\section*{Pulse splitting by coupling dispersion: limits and scaling}

\textbf{1. Model.} Two identical, lossless, linear guides with fields $\propto e^{-i\omega t}$ obey
\begin{equation}
\frac{dA_{1,2}}{dz}=i\beta A_{1,2}+i\kappa A_{2,1}.
\end{equation}
Primes denote frequency derivatives at the carrier $\omega_0$, and $\kappa_0=\kappa(\omega_0)>0$. Parts 1--4 take $\beta$ and $\kappa$ linear in frequency. The supermodes $A_1\pm A_2$ have propagation constants $\beta\pm\kappa$, so over a length $L$ their delays differ by
\begin{equation}
\Delta=2L|\kappa'|.
\end{equation}
Launch $a(t)=e^{-t^2/2T^2}$, of intensity full width at half maximum $\tau=2T\sqrt{\ln2}$, into guide 1. With the common phase and delay removed,
\begin{equation}
a_{1,2}=\tfrac12\left[e^{i\kappa_0L}a(t-\kappa'L)\pm e^{-i\kappa_0L}a(t+\kappa'L)\right].
\end{equation}

\textbf{2. Dimensional analysis.} Four quantities ($\kappa_0,\kappa',L,T$) in two dimensions leave two groups, $\theta=\kappa_0L$ and $s=\Delta/2T$. Their ratio $\epsilon=s/\theta=|\kappa'|/\kappa_0T$ is independent of length. With $u=t/T$, the intensities and energy fractions are
\begin{equation}
|a_{1,2}|^2=\tfrac12e^{-u^2-s^2}(\cosh2us\pm\cos2\theta),
\end{equation}
\begin{equation}
\eta_{1,2}=\tfrac12(1\pm V\cos2\theta),\qquad V=e^{-s^2}=2^{-(\Delta/\tau)^2}.
\end{equation}

\textbf{3. Limits.}
\begin{itemize}
\item $s\ll1$: $\eta_2=\sin^2\theta+\tfrac12s^2\cos2\theta+O(s^4)$. At the first transfer, $\theta=\pi/2$, guide 1 retains $\eta_1\simeq\pi^2\epsilon^2/8$.
\item $s\gg1$: each output carries two pulses separated by $\Delta$, each with a quarter of the input energy. The exchange washes out, since $|\eta_2-\tfrac12|\le\tfrac12e^{-s^2}$.
\item $\theta\to0$ at fixed $\epsilon$: $\eta_2=(1+\epsilon^2/2)\theta^2+O(\theta^4)$.
\item $\epsilon\ll1$: many exchange periods, $1/\pi\epsilon$, pass before $V$ falls to $1/e$ at $\theta=1/\epsilon$.
\item $\epsilon\gg1$ at fixed $s$: $\eta_2=\tfrac12(1-e^{-s^2})+s^2e^{-s^2}/\epsilon^2+O(\epsilon^{-4})$, so the energies equalise before the first transfer.
\end{itemize}

\textbf{4. Crossovers.} The visibility $V$ halves at $\Delta=\tau$, that is, at
\begin{equation}
L_h=\frac{\tau}{2|\kappa'|}.
\end{equation}
It reaches $1/e$ at the first transfer when $\epsilon=2/\pi$.

Off-centre intensity extrema satisfy, with $x=2us$,
\begin{equation}
\frac{\cosh x\pm\cos2\theta}{(\sinh x)/x}=2s^2.
\end{equation}
The ratios of corresponding Taylor coefficients, $1\pm\cos2\theta,3,5,\dots$, increase, so the left side rises monotonically with $|x|$ from $1\pm\cos2\theta$. Output 1 therefore has two peaks for $s>|\cos\theta|$, and output 2 for $s>|\sin\theta|$. For $s>1$ both do.

\textbf{5. Second-order dispersion.} The fraction $\eta_2$ is the average of $\sin^2\kappa L$ with weight $e^{-(\omega-\omega_0)^2T^2}$, so $\beta$ drops out. Retaining $q=\kappa''L/T^2$ gives $\eta_2=\tfrac12[1-\mathrm{Re}(e^{2i\theta}G)]$, where
\begin{equation}
G=\frac{e^{-s^2/(1-iq)}}{\sqrt{1-iq}}=e^{-s^2}\left[1+iq(\tfrac12-s^2)+O(q^2)\right].
\end{equation}
The leading correction shifts the exchange phase. The supermode pulses broaden to
\begin{equation}
\tau_\pm=\tau\sqrt{1+(L/L_\pm)^2},\qquad L_\pm=\frac{T^2}{|\beta''\pm\kappa''|}.
\end{equation}
Hence $\Delta/\tau_\pm$ grows as $L/L_h$ for $L\ll L_\pm$ and saturates at $L_\pm/L_h$ for $L\gg L_\pm$.

\textbf{6. Numbers.} Take $\tau$ = 50 fs at 2.2 $\mu$m. For a model pair of silicon ribs with gap $g$, assume
\begin{equation}
\kappa=Ke^{-p\omega/\omega_0},\qquad p=\gamma g,
\end{equation}
with assumed values $K$ = 1 $\mu$m$^{-1}$, $\gamma$ = 4 $\mu$m$^{-1}$, $g$ = 0.8 $\mu$m and $\beta''$ = 0.5 ps$^2$/m. Then $\epsilon=p/\omega_0T$, $q=\epsilon s$ and $L_h=\omega_0\tau e^p/2Kp$, which is smallest at $p=1$.

Linearising $\kappa$ gives $\epsilon$ = 0.124 and $L_h$ = 164 $\mu$m. The first transfer, at 38.5 $\mu$m, leaves 1.88\,\% in guide 1 (leading term: 1.91\,\%).

At $L$ = 500 $\mu$m, $\Delta$ = 152 fs and $s$ = 2.54, so both outputs split, and $V$ = 0.160\,\%. Second-order dispersion, with $q$ = 0.316, changes the visibility to $|G|$ = 0.281\,\% and the widths to $\tau_+$ = 58.1 fs and $\tau_-$ = 50.0 fs, both less than $\Delta/2$.

The plot below shows $\eta_2$ against $L$ for this pair of guides, with $\tau$ = 50 fs and $\epsilon$ = 0.124. For linear $\kappa$ the exchange oscillates between the envelopes $\tfrac12(1\pm V)$: it is almost complete at the first transfer, has half its visibility at $L_h$ = 164 $\mu$m, and then dies out towards an equal sharing of the energy. Retaining $\kappa''$ changes the curve only slightly.

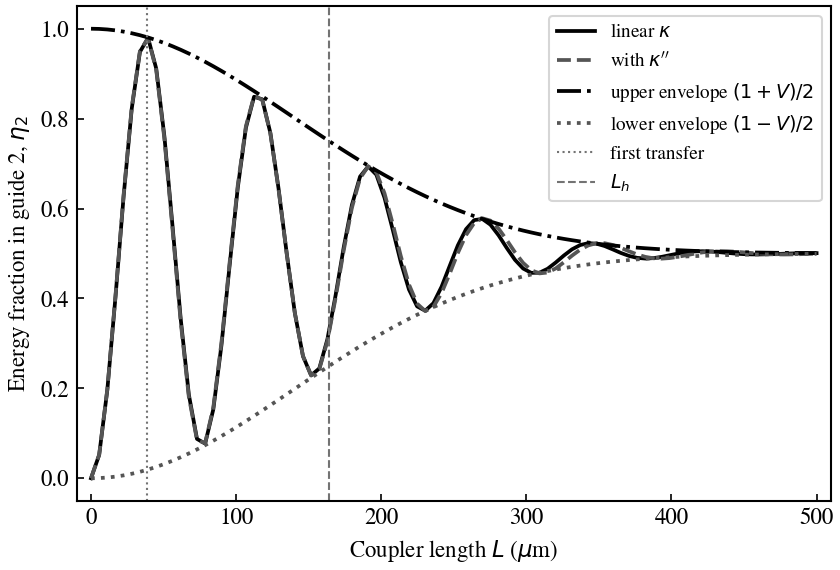

